Minimum tunnel-oxide thickness for retention against direct tunnelling

1. Model and dimensionless groups

A floating gate holds a charge Q behind an oxide of thickness d. Each stored electron meets the oxide with an attempt frequency ν, crosses it with probability P and does not return. With no other loss path,

dQ/dt = −Q/τ,  τ = 1/(νP).  (1)

The oxide is modelled as a one-dimensional barrier without traps or image forces. It has a parabolic band of effective mass m, whose edge on the gate side lies a height φ above the level of the stored electrons. The cell retains its data if the fraction of Q lost in a time t_R does not exceed f. Let q be the elementary charge, V the magnitude of the oxide voltage and T the temperature.

The barrier defines a decay constant and a length,

k = √(2mφ)/ħ,  ℓ = 1/(2k).  (2)

The eight quantities d, m, φ, ħ, ν, t_R, qV and k_BT involve three dimensions and therefore form five independent groups:

s = 2kd = d/ℓ,  νt_R,  u = qV/φ,  a = φ/(k_BT),  ħν/φ.

The last drops out, because P follows from a stationary scattering problem that does not contain ν, and the solution of (1) contains ν through the product νt. The minimum thickness is thus ℓ times a function of νt_R, f, u, a and the dimensionless parameters of the electrodes. We begin with u = 0 and T = 0, and then admit voltage and temperature one at a time.

2. Thin and thick barriers

At u = 0 the barrier is rectangular. Let the electron have mass m₁ and wave number K in both electrodes, and let ψ and ψ′ divided by the local mass be continuous. Carrying a transmitted wave of unit amplitude back through the barrier gives the incident amplitude cosh kd + (i/2)(η − 1/η) sinh kd, with η = km₁/(Km). Its squared modulus is

1/P = 1 + A sinh²(s/2),  A = (η + 1/η)²/4 ≥ 1.  (3)

With the time t₀ = A/(4ν), the time constant becomes

τ/t₀ = 4/A + 4 sinh²(s/2) = exp(s) + (4/A − 2) + exp(−s).  (4)

For s ≪ 1 this is 4/A + s² + s⁴/12 + …, so a thin barrier lengthens τ quadratically in d. For s ≫ 1 it gives τ = t₀ exp(2kd), with the relative correction (4/A − 2) exp(−s). The coefficient 4/A − 2 lies between −2 and 2, and the crossover to exponential growth is at s of order 1, that is, at d of order ℓ.

For constant τ the charge decays as exp(−t/τ). Retention then requires τ ≥ t_R/λ, where λ = −ln(1 − f). Define

X = t_R/(λt₀),  L = ln X.  (5)

If ξ = X − 4/A is zero or negative, any thickness meets the target. For ξ > 0, equation (4) gives

s ≥ 2 arsinh(√ξ/2).  (6)

For ξ ≪ 1 the right side is √ξ (1 − ξ/24 + …). For X ≫ 1 it is L + (2 − 4/A)/X + …, and the leading term is the thickness bound

d ≥ d₀ = ℓL = (1/(2k)) ln[t_R/(λt₀)].  (7)

3. Scaling of the bound

Multiplying t_R by ten adds the same thickness whatever the starting value of t_R, provided X ≫ 1:

Δd = ℓ ln 10 = (ln 10)/(2k).  (8)

The loss fraction enters through ln λ. For f ≪ 1, λ = f + f²/2 + …, so that

L = ln(t_R/t₀) + ln(1/f) − f/2 + …,

and a tenfold tighter tolerance costs, to leading order, as much as a decade of time. In the opposite regime, f → 1, the term −ln λ = −ln ln[1/(1 − f)] is negative and varies as a double logarithm. It changes sign at λ = 1, or f = 1 − exp(−1), where the bound reads d ≥ ln(t_R/t₀)/(2k).

At fixed t₀ and f, the logarithmic sensitivities are

∂ln d₀/∂ln m = ∂ln d₀/∂ln φ = −1/2,  ∂ln d₀/∂ln t_R = 1/L.

Conversely, at a given thickness ∂ln τ/∂ln d = s. The large exponent that makes d₀ insensitive to the target makes τ sensitive to d.

Consider a polysilicon floating gate on SiO₂ with a given barrier φ = 3.1 eV, a target of 10 years (3.16 × 10⁸ s) and a tolerance f = 0.1. We assume a mass m of 0.5 free-electron masses and a prefactor t₀ = 10⁻¹³ s, so all the numbers below are those of the model. Then k = 6.38 nm⁻¹, ℓ = 0.0784 nm and L = 51.8, which give

d₀ = 4.06 nm,  Δd = 0.181 nm per decade.

The leading correction to L in (6) is at most 2/X = 6.7 × 10⁻²³ in magnitude. With λ = 1 the bound would be 3.88 nm. At the stated tolerance, a target of 1 s needs 2.52 nm and one of 100 years needs 4.24 nm. Lowering the assumed mass to 0.4 free-electron masses raises d₀ to 4.54 nm, as much as 2.7 decades of retention would. A thickness deficit of ℓ ln 2 = 0.054 nm, or 1.3 % of d₀, halves τ.

4. Small and large oxide voltage

A uniform field directed so as to drive electrons out of the gate tilts the barrier to φ(1 − ux/d), with x measured from the gate. We take τ = t₀ exp(S), where S ≫ 1 is the WKB exponent, and hold t₀ at its flat-barrier value as a premise of the model. Integrating 2k√(1 − ux/d) over the forbidden region gives S = s g(u), with

g(u) = (2/(3u)) [1 − (1 − u)^(3/2)] for u ≤ 1,
g(u) = 2/(3u) for u ≥ 1.  (9)

The barrier is a trapezoid in the first case (direct tunnelling) and a triangle in the second (Fowler–Nordheim tunnelling). The branches join at u = 1 with the value 2/3 and the slope −2/3. If τ is held at its value for the initial voltage, the condition S ≥ L becomes

d ≥ d₀/g(u),  (10)

and a decade costs Δd/g(u).

For u ≪ 1, g = 1 − u/4 − u²/24 − …, and

d₀/g = d₀ (1 + u/4 + 5u²/48 + …).

For u ≥ 1 the bound is 3ud₀/2, proportional to the voltage.

The bound (10) connects these two limits, and the figure shows it with both of them as a function of V for the model cell, with φ = 3.1 eV and d₀ = 4.06 nm held fixed. It rises slowly from d₀, following the series through u² at small voltage and climbing above it as u approaches 1. At V = φ/q = 3.1 V, where the trapezoid becomes a triangle, it reaches 3d₀/2 = 6.09 nm and joins the linear law without a kink.

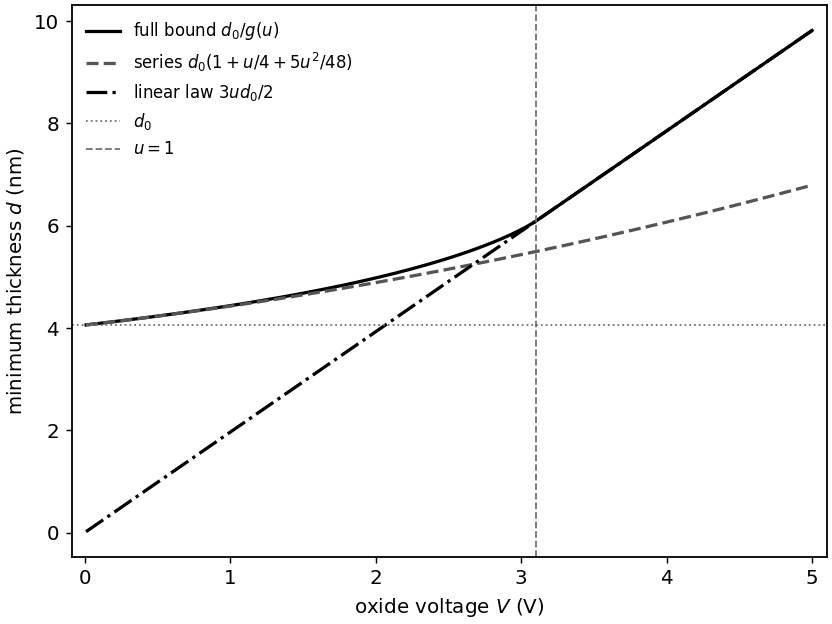

There are two distinct crossovers. The thickness passes from the constant d₀ to the linear law at u of order 1, or V of order φ/q. The time constant at fixed thickness carries the factor exp(su/4) in its denominator, so it has already fallen by a factor exp(1) near u = 4/s. For s = L this is the voltage

V₁ = 4φ/(qL) = 0.240 V.

A barrier is therefore nearly rectangular for the purpose of finding d when u ≪ 1, and for the purpose of finding τ when u ≪ 4/s. For the model cell, (9) and (10) give:

| V (V) | u | g | minimum d (nm) | cost per decade (nm) |
|---|---|---|---|---|
| 0 | 0 | 1 | 4.06 | 0.181 |
| 1 | 0.323 | 0.914 | 4.44 | 0.197 |
| 2 | 0.645 | 0.815 | 4.98 | 0.221 |
| 3 | 0.968 | 0.685 | 5.92 | 0.264 |
| 4 | 1.29 | 0.517 | 7.85 | 0.349 |

5. Discharge that slows itself

Let V be proportional to Q, so that the barrier recovers as charge leaves. With y = ln(Q₀/Q), where Q₀ is the initial charge, u = u₀ exp(−y), and (1) becomes dy/dt = 1/τ. The tolerated loss is reached at y = λ, after the time

t_f = t₀ ∫₀^λ exp[s g(u₀ exp(−y))] dy.  (11)

Retention requires t_f ≥ t_R. Since g decreases with u, the integrand lies between its values at the two ends. The minimum thickness is therefore bracketed:

d₀/g((1 − f)u₀) ≤ d_min ≤ d₀/g(u₀).  (12)

In particular, (10) is a sufficient condition for the discharging gate.

To locate d_min within the bracket, define γ = −u dg/du at u₀. Differentiating ug(u) gives γ = g₀ − √(1 − u₀) for u₀ ≤ 1 and γ = g₀ for u₀ ≥ 1, where g₀ = g(u₀). The exponent in (11) is then sg₀ + βy + …, with β = sγ. Provided its nonlinear terms are small compared with 1 for y ≤ λ,

t_f = τ₀ [exp(βλ) − 1]/β,  τ₀ = t₀ exp(sg₀).  (13)

Equivalently, y(t) = (1/β) ln(1 + βt/τ₀). Under the same proviso, y is thus linear in time for t ≪ τ₀/β and logarithmic for t ≫ τ₀/β. Setting t_f = t_R and taking the logarithm of (13) gives the two regimes of the bound:

s (g₀ + γλ/2) ≈ L for βλ ≪ 1,
s (g₀ + γλ) ≈ L + ln(βλ) for βλ ≫ 1.  (14)

In the first regime the barrier halfway through the discharge sets the thickness. In the second, the barrier at the end does. The crossover is at βλ of order 1.

For an initial voltage of 2 V and the thickness given by (10), β = 13.9 and βλ = 1.47, which places the cell in the crossover. The growth of y turns logarithmic after about τ₀/β = 6.8 years. The bracket (12) runs from 4.851 to 4.978 nm. Solving (11) numerically gives d_min = 4.905 nm, while (13) gives 4.901 nm and the first line of (14) gives 4.909 nm.

6. Prescribed field

Now prescribe the field F = V/d, again holding τ at its initial value. Then u = qFd/φ grows with the thickness, and for u ≤ 1

S = (2φ/(3qFℓ)) [1 − (1 − u)^(3/2)].

At u = 1 the exponent saturates at 2φ/(3qFℓ), since further oxide lies beyond the turning point. The condition S ≥ L can thus be met if and only if F does not exceed

F_c = 2φ/(3qℓL).  (15)

With ε = F/F_c ≤ 1, solving S = L gives u = 1 − (1 − ε)^(2/3), or

d ≥ (3d₀/(2ε)) [1 − (1 − ε)^(2/3)].  (16)

For ε ≪ 1 the right side is d₀(1 + ε/6 + 2ε²/27 + …). For ε → 1 it approaches 3d₀/2 as (3d₀/2)[1 − (1 − ε)^(2/3) + …]. The thickness stays finite at the limit, but its marginal cost does not. At fixed F the bound obeys

∂d/∂L = ℓ (1 − ε)^(−1/3),

which diverges as ε → 1. The triangular branch of (10) is the same limit in another form, d ≥ V/F_c.

For the model cell F_c = 0.509 V/nm and 3d₀/2 = 6.09 nm. A field of 0.3 V/nm has ε = 0.589 and requires 4.62 nm. During a discharge the field falls from F to (1 − f)F, so the argument behind (12) places the largest admissible initial field between F_c and F_c/(1 − f) = 0.566 V/nm.

7. Low and high temperature

Return to u = 0. Let the incident electrons have a normal energy wφ above the storage level, with the Boltzmann distribution a exp(−aw) for w ≥ 0. Keep the prefactor 1/t₀ at all energies, and take the barrier factor as exp[−s√(1 − w)] below the top and 1 above it. Then

t₀/τ = a ∫₀¹ exp[−aw − s√(1 − w)] dw + exp(−a).  (17)

The function aw + s√(1 − w) is concave, so its smallest value lies at an end of the interval. Its slope at w = 0 is a(1 − θ), where

θ = s/(2a) = s k_BT/(2φ).

For θ < 1 both ends are local minima. Near w = 0, write √(1 − w) = 1 − w/2 − w²/8 − … and expand the exponential in the quadratic term. This end contributes

[exp(−s)/(1 − θ)] [1 + θ²/(s(1 − θ)²) + …],  (18)

provided the second term in the last bracket is small. Near w = 1, the substitution w = 1 − r² gives 2a exp(−a) ∫ r exp(ar² − sr) dr, which is (2a/s²) exp(−a) to leading order for s² ≫ a. Together with emission over the top, this end contributes

exp(−a) (1 + 2a/s² + …).  (19)

For θ > 1 the concave function decreases throughout the interval, and (19) is the leading contribution. The exponentials in (18) and (19) are equal at a = s, or θ = 1/2, which marks the crossover from tunnelling to thermal emission.

At low temperature (18) dominates, and the condition t₀/τ ≤ exp(−L) gives

d ≥ d₀ − ℓ ln(1 − θ) ≈ d₀ (1 + k_BT/(2φ)),  (20)

with θ evaluated at s = L; the last form holds for θ ≪ 1. At 300 K, θ = 0.216, and the logarithmic form adds 0.0191 nm to d₀. Solving (17) numerically gives an addition of 0.0193 nm.

At high temperature the term exp(−a) in (17), which is independent of d, sets a ceiling. The integral is positive and tends to zero as s → ∞, so a sufficient thickness exists if and only if a > L, that is, below

T_c = φ/(k_B L) = 695 K.  (21)

Just below T_c, equating (19) to exp(−L) gives 2a/s² ≈ a − L. The minimum thickness then diverges as

d_min ≈ ℓ √[2/(1 − T/T_c)].

This form holds for s ≫ L, that is, for 1 − T/T_c ≪ 2/L².

8. Dependence of the crossovers on the target

The bound (7) is the leading term when X ≫ 1, u ≪ 1 and T ≪ T_c. The thickness d₀ is proportional to L, while the voltage V₁, the field F_c and the temperature T_c are proportional to 1/L. The products

V₁d₀ = 4φℓ/q,  F_c d₀ = 2φ/(3q),  k_B T_c d₀ = φℓ

are therefore independent of t_R, f and t₀. One more decade of retention multiplies d₀ by 1 + (ln 10)/L and divides V₁, F_c and T_c by the same factor, which for the model cell is 1.044.